\appendix
\section{Response of the critical cooling rate for copper decoration}

An internally gettered silicon wafer with $N$ oxide precipitates per unit volume is cooled at a constant rate $q$, so that $T=T_0-qt$. How does the critical rate for copper decoration respond when one condition changes?

\subsection{Model}

Take the precipitates as fixed, uniformly distributed spherical sinks of effective radius $r$, with $4\pi Nr^3\ll1$. They absorb perfectly: the dissolved concentration vanishes at their surfaces. No copper leaves the wafer. Its diffusivity is $D=D_0e^{-E/kT}$, with activation energy $E$ and Boltzmann constant $k$.

At mean concentration $c$, the quasi-steady profile $c(1-r/\rho)$ at distance $\rho$ from a sink's centre delivers $4\pi rDc$ atoms per unit time. Hence $dc/dt=-4\pi NrDc$, and a ramp formally continued to $T=0$ captures the fraction $1-e^{-\Phi}$, where
\begin{equation}
\Phi=\frac{4\pi Nr}{q}\int_0^{T_0}D(T)\,dT .
\end{equation}
With $x=E/kT_0$, the substitution $s=E/kT-x$ gives
\begin{equation}
\Phi=\frac{q_0\,g(x)}{q},\qquad q_0=4\pi NrD(T_0)\frac{kT_0^2}{E},
\label{eq:q0}
\end{equation}
\begin{equation}
g(x)=\int_0^\infty\frac{e^{-s}\,ds}{(1+s/x)^2}.
\label{eq:g}
\end{equation}
The factor $g$ increases with $x$ and obeys $1-2/x<g<1$, so $\Phi\simeq q_0/q$ for $kT_0\ll E$. Define substantial decoration by $\Phi>1$, meaning capture of more than $63$\,\% of the copper. It requires
\begin{equation}
q<q_c=q_0\,g(x).
\label{eq:qc}
\end{equation}

The reference wafer starts at $700\,^\circ$C, with assumed model parameters $N=10^{10}\,\mathrm{cm^{-3}}$, $r=20$\,nm, $D_0=3 \times 10^{-4}\,\mathrm{cm^2/s}$ and $E=0.2$\,eV. Then $x=2.38$, $g=0.593$, $q_0=2830$\,K/s and $q_c=1680$\,K/s. Ending the ramp at $300$\,K would lower $\Phi$ by $0.062$\,\%.

\subsection{Prediction by reasoning}

In Eq.~\eqref{eq:q0}, $q_0$ is the initial capture rate $4\pi NrD(T_0)$ times a temperature window $kT_0^2/E$. Primes mark changed values.

\begin{enumerate}
\item[(a)] Doubling $N$ at fixed $r$ doubles the capture rate, and thus $q_0$.
\item[(b)] Dividing the same total sink volume among eight times as many sinks halves $r$, so $q_0$ rises fourfold.
\item[(c)] Starting at $600\,^\circ$C slows diffusion and narrows the window. Both lower $q_0$, together by the factor $(T_0'/T_0)^2e^{x-x'}$.
\item[(d)] Raising $E$ to an assumed $0.3$\,eV at fixed $D_0$ has the same two effects, giving $(E/E')e^{x-x'}$.
\item[(e)] The same rise of $E$ at fixed $D(T_0)$ narrows the window but preserves the initial rate, giving the weaker reduction $E/E'$.
\end{enumerate}

\subsection{Calculation}

Equations~\eqref{eq:g} and \eqref{eq:qc} give the ratios $q_c'/q_c$ below. The last column is the fraction captured when the changed wafer is cooled at the reference $q_c$, for which $\Phi=q_c'/q_c$.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted $q_0'/q_0$ & Calculated $q_c'/q_c$ & Captured (\%)\\
\hline
(a) & $2$ & $2$ & $86$\\
(b) & $4$ & $4$ & $98$\\
(c) & $0.613$ & $0.636$ & $47$\\
(d) & $0.202$ & $0.231$ & $21$\\
(e) & $0.667$ & $0.761$ & $53$\\
\hline
\end{tabular}
\end{center}

All five predicted signs hold. In (a) and (b) the sizes agree too, because $x$ is unchanged. In (c)--(e) $x$ rises, so $g$ grows and offsets part of the predicted fall: the calculated ratio exceeds the prediction by $3.9$\,\% in (c) and by $14$\,\% in (d) and (e). Both discrepancies are smaller than the $69$\,\% by which $q_0$ exceeds $q_c$ in the reference wafer, because $g$ partly cancels in the ratios.

The estimate $q_0$ is compared with the full critical rate $q_c$ as the starting temperature varies, for $E=0.2$\,eV and $E=0.3$\,eV at the reference $N$, $r$ and $D_0$. On the logarithmic axis the gap within each pair of curves is the factor $1/g$, which narrows only slowly as $T_0$ falls or $E$ rises. Thus $q_0$ lies above $q_c$ throughout, yet follows its relative changes well.

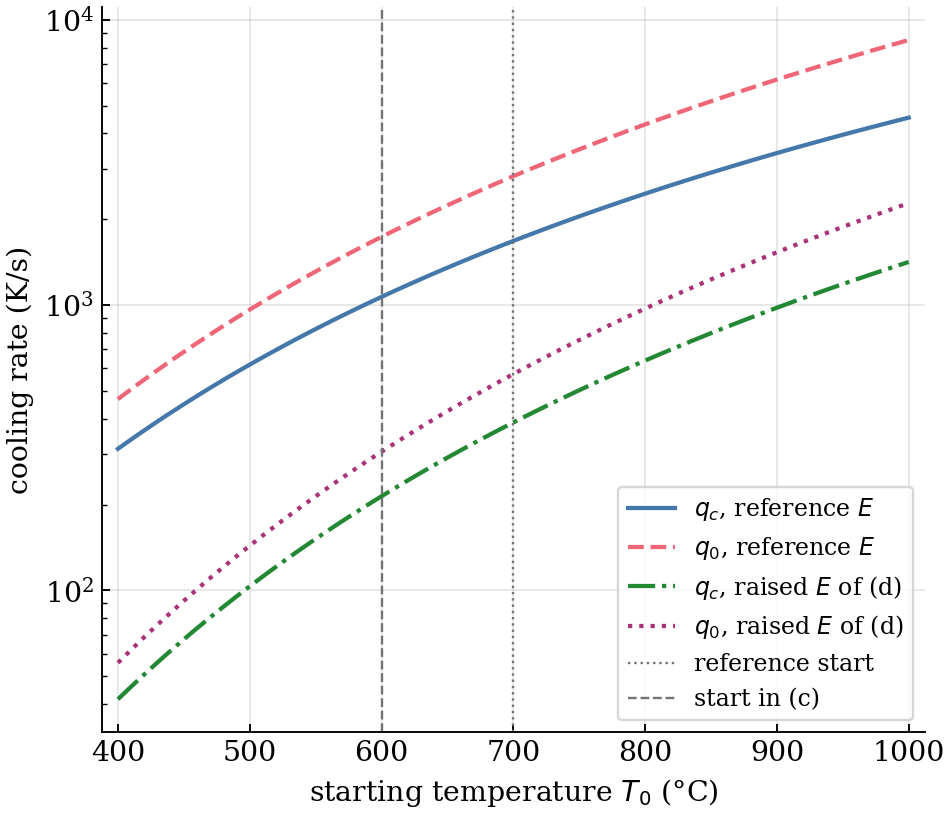

